# Linear-parabolic growth of an interlayer behind a diffusion barrier

A compound layer of thickness $w$ grows between a barrier of fixed thickness $b$ and a metal. With quasi-steady diffusion and $w=0$ at $t=0$, its thickness obeys

$$\frac{w^2}{2D_w}+\frac{b\,w}{D_b}=v\,c\,t .$$

Here $D_w$ and $D_b$ are the diffusivities in the compound and in the barrier, $c$ is the concentration drop across both layers together, and $v$ is the compound volume formed per arriving atom. Two derivations follow. At each stop, cover the lines below it and write down your own next step first.

## The model

Consider a model interface of the Mo/Si kind: silicon, a carbon barrier, the growing compound, and metal, in that order. In this model the silicon atoms are the mobile species, and they react at the boundary between compound and metal.

Let $x$ point from the silicon toward the metal.

- The barrier fills $0<x<b$.
- The compound fills $b<x<s(t)$, with $s=b+w$.
- $C(x,t)$ is the number of mobile atoms per volume. Atoms already bound in the compound are not counted.
- $J$ is the number of mobile atoms crossing unit area per unit time, positive toward the metal.

The silicon holds $C(0,t)=c$. The reaction at the front is fast enough to hold $C(s,t)=0$. At $x=b$ both $C$ and $J$ are continuous. The barrier and the compound already formed are at rest in this frame, and neither the silicon nor the metal is used up.

Every atom that reaches the front reacts. During $dt$, an area $S$ receives $J(s,t)\,S\,dt$ atoms, and these form a compound volume $v\,J(s,t)\,S\,dt$. Dividing by $S\,dt$ gives the growth law used in both routes:

$$\frac{dw}{dt}=v\,J(s,t).$$

## Route 1: two resistances in series

Fick's law reads $J=-D\,\partial C/\partial x$. Quasi-steady diffusion means that, at each instant, $J$ has the same value at every $x$ between $0$ and $s$.

**Stop and predict.** What shape does $C(x)$ have in each layer, and how large is the drop across it?

With $J$ and $D$ constant inside a layer, the slope $-J/D$ is constant, so the profile is a straight line. The drops are

$$c-C(b)=\frac{J\,b}{D_b},\qquad C(b)-0=\frac{J\,w}{D_w}.$$

**Stop and predict.** The value $C(b)$ is unknown. How can you remove it?

Add the two equations:

$$c=J\left(\frac{b}{D_b}+\frac{w}{D_w}\right),\qquad J=\frac{c}{b/D_b+w/D_w}.$$

The terms $b/D_b$ and $w/D_w$ act as resistances in series. Inserting the flux into the growth law gives

$$\frac{dw}{dt}=\frac{v\,c}{b/D_b+w/D_w}.$$

**Stop and predict.** Which variables belong on which side before you integrate?

Multiply by the denominator and integrate from $w=0$ at $t=0$:

$$\int_0^w\left(\frac{b}{D_b}+\frac{w'}{D_w}\right)dw'=\int_0^t v\,c\,dt' .$$

The left side is $b\,w/D_b+w^2/(2D_w)$ and the right side is $v\,c\,t$. This is the stated result.

## Route 2: a weighted balance without a profile

This route starts from the time-dependent diffusion equation and never solves for $C(x,t)$:

$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x},\qquad J=-D(x)\frac{\partial C}{\partial x}.$$

The flux is now free to vary with $x$. Multiply the equation by a weight $\psi(x)$ and integrate over both layers. The weight should turn the unknown flux inside the layers into the known drop $c$, and it should remove the unknown flux at $x=0$.

**Stop and predict.** Which $\psi$ does both?

Take $\psi(0)=0$ and $d\psi/dx=1/D(x)$. Then

$$\psi(x)=\begin{cases}x/D_b, & 0<x<b,\\[2pt] b/D_b+(x-b)/D_w, & b<x<s.\end{cases}$$

Define the weighted content $M(t)=\int_0^{s}\psi\,C\,dx$. Its upper limit moves, which adds a term $\psi(s)\,C(s,t)\,ds/dt$ to the derivative. That term is zero because $C(s,t)=0$. Integration by parts then gives

$$\frac{dM}{dt}=-\int_0^{s}\psi\,\frac{\partial J}{\partial x}\,dx=-\psi(s)J(s,t)+\int_0^{s}\frac{J}{D}\,dx .$$

The contribution at $x=0$ vanishes with $\psi(0)$, and continuity of $\psi$ and $J$ leaves no contribution at $x=b$. Since $J/D=-\partial C/\partial x$, the last integral equals $C(0,t)-C(s,t)=c$. Hence

$$\psi(s)\,J(s,t)=c-\frac{dM}{dt}.$$

**Stop and predict.** Replace $J(s,t)$ by the growth rate. What does integration over time give?

Use $J(s,t)=(dw/dt)/v$ and $\psi(s)=b/D_b+w/D_w$. With the abbreviation $P(w)=w^2/(2D_w)+b\,w/D_b$,

$$P(w)=v\,c\,t-v\,[M(t)-M(0)].$$

No term has been dropped so far. The bracket is the change in the weighted content of mobile atoms stored in the layers.

### Bounding the storage term

Let the initial concentration lie between $0$ and $c$. The boundary values are $c$ and $0$, so the maximum principle for the diffusion equation keeps $0\le C\le c$ at later times. Therefore

$$0\le M(t)\le c\int_0^{s}\psi\,dx=c\,[B+P(w)],\qquad B=\frac{b^2}{2D_b}.$$

At the start $w=0$, so $0\le M(0)\le cB$.

**Stop and predict.** How far can $P$ lie above $v\,c\,t$, and how far below?

Above, the largest excess occurs for $M(t)=0$ and $M(0)=cB$:

$$P-v\,c\,t\le v\,c\,B .$$

Below, take $M(0)=0$ and the largest $M(t)$, then use the bound just found for $P$:

$$v\,c\,t-P\le v\,c\,(B+P)\le v\,c\,(B+v\,c\,t+v\,c\,B).$$

Division by $v\,c\,t$ gives one bound that covers both cases:

$$\left|\frac{P(w)}{v\,c\,t}-1\right|\le v\,c+(1+v\,c)\frac{B}{t}.$$

Now let $v\,c\to0$ while the product $v\,c\,t$ stays fixed. Then $t$ grows as $1/(v\,c)$, so $B/t\to0$ as well. The right side vanishes and $P(w)=v\,c\,t$ remains, which is the stated result.

## What each route assumes

**Both routes** assume:

- one-dimensional diffusion by Fick's law, with constant $D_b$, $D_w$, $b$, $c$ and $v$;
- a concentration that is continuous at the boundary between barrier and compound;
- a reaction that holds $C=0$ at the front and binds every arriving atom;
- silicon and metal layers that are not used up, and $w=0$ at the start.

**Route 1** also assumes that the flux is uniform in $x$ at each instant. At $t=0$ this requires a barrier that already carries a straight-line profile from $c$ to $0$.

**Route 2** makes no assumption about the shape of the profile. It needs an initial concentration between $0$ and $c$, and it takes the limit $v\,c\to0$ at fixed $v\,c\,t$. The barrier may start empty, filled, or in between. For finite $v\,c$ and $t$, the bound limits the error that the dropped storage term makes in $P$.

## Reading the result

Define the length $\ell=b\,D_w/D_b$. Multiplying the result by $2D_w$ gives $w^2+2\ell w=2D_w v\,c\,t$, whose non-negative root is

$$w=\sqrt{\ell^2+2D_w v\,c\,t}-\ell .$$

For $w\ll\ell$ the barrier carries most of the resistance, and $w\approx(D_b v\,c/b)\,t$. For $w\gg\ell$ the compound carries most of it, and $w\approx\sqrt{2D_w v\,c\,t}$. At $w=\ell$ the two resistances are equal.

**Stop and predict.** If the time is multiplied by four, by what factor does $w$ grow?

Doubling $w$ multiplies the quadratic term of $P$ by four but the linear term by two, so $P(2w)<4P(w)$. Multiplying $w$ by four gives $P(4w)>4P(w)$. The factor therefore lies between 2 and 4.

## Numbers for a model stack

Take a barrier of 1 nm held at 400 °C. The temperature enters through the constants, which are assumed values for this model:

- $D_w=$ 0.01 nm²/s and $D_b=$ 0.005 nm²/s;
- $c=$ 0.1 nm⁻³ and $v=$ 0.02 nm³.

These give $v\,c=$ 0.00200 and $\ell=$ 2 nm. The comparison without a barrier sets $b=0$ and keeps the other constants.

| Time (s) | $w$ with barrier (nm) | $w$ without barrier (nm) |
|---|---|---|
| 25000 | 0.236 | 1 |
| 100000 | 0.828 | 2 |

The second time is four times the first. The thickness grows by a factor of 3.51 with the barrier and by a factor of 2 without it. At the later time the barrier carries the fraction $\ell/(\ell+w)=$ 0.707 of the concentration drop.

With the barrier, growth starts close to the linear limit and bends toward the parabolic one as $w$ passes $\ell=$ 2 nm, staying below both limits throughout. The figure shows $w$ against time on logarithmic axes, with $b=$ 1 nm and the model constants above held fixed. The parabolic limit is also the growth without a barrier.

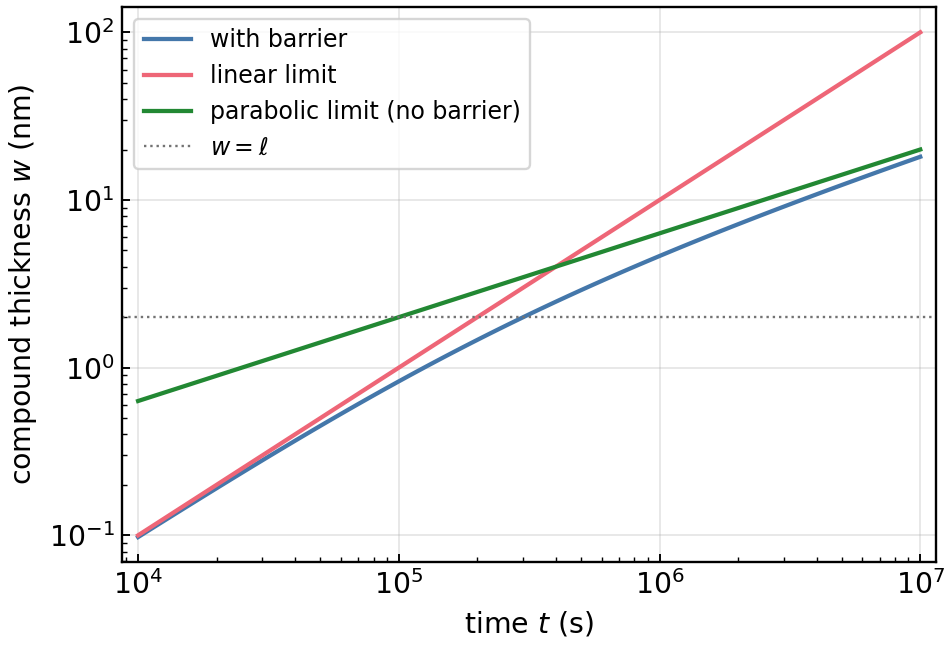

The bound from Route 2 can be evaluated at the later time. There $B=$ 100 s, and $P(w)$ differs from $v\,c\,t$ by at most 0.300 percent of $v\,c\,t$.

**Stop and predict.** By what factor does the barrier lengthen the time needed to reach a given $w$?

Divide $P(w)$ by its value at $b=0$:

$$\frac{t_{\text{with}}}{t_{\text{without}}}=1+\frac{2\ell}{w}.$$

For $w=$ 1 nm the factor is 5: the time rises from 25000 s to 1.25 × 10⁵ s. The factor falls as $w$ grows, because the barrier's resistance stays fixed while that of the compound increases.

**A last problem.** How thick must the barrier be if the compound is to reach just 0.5 nm after 100000 s?

Solve the result for $b$:

$$b=D_b\left(\frac{v\,c\,t}{w}-\frac{w}{2D_w}\right).$$

For the model constants this gives $b=$ 1.88 nm.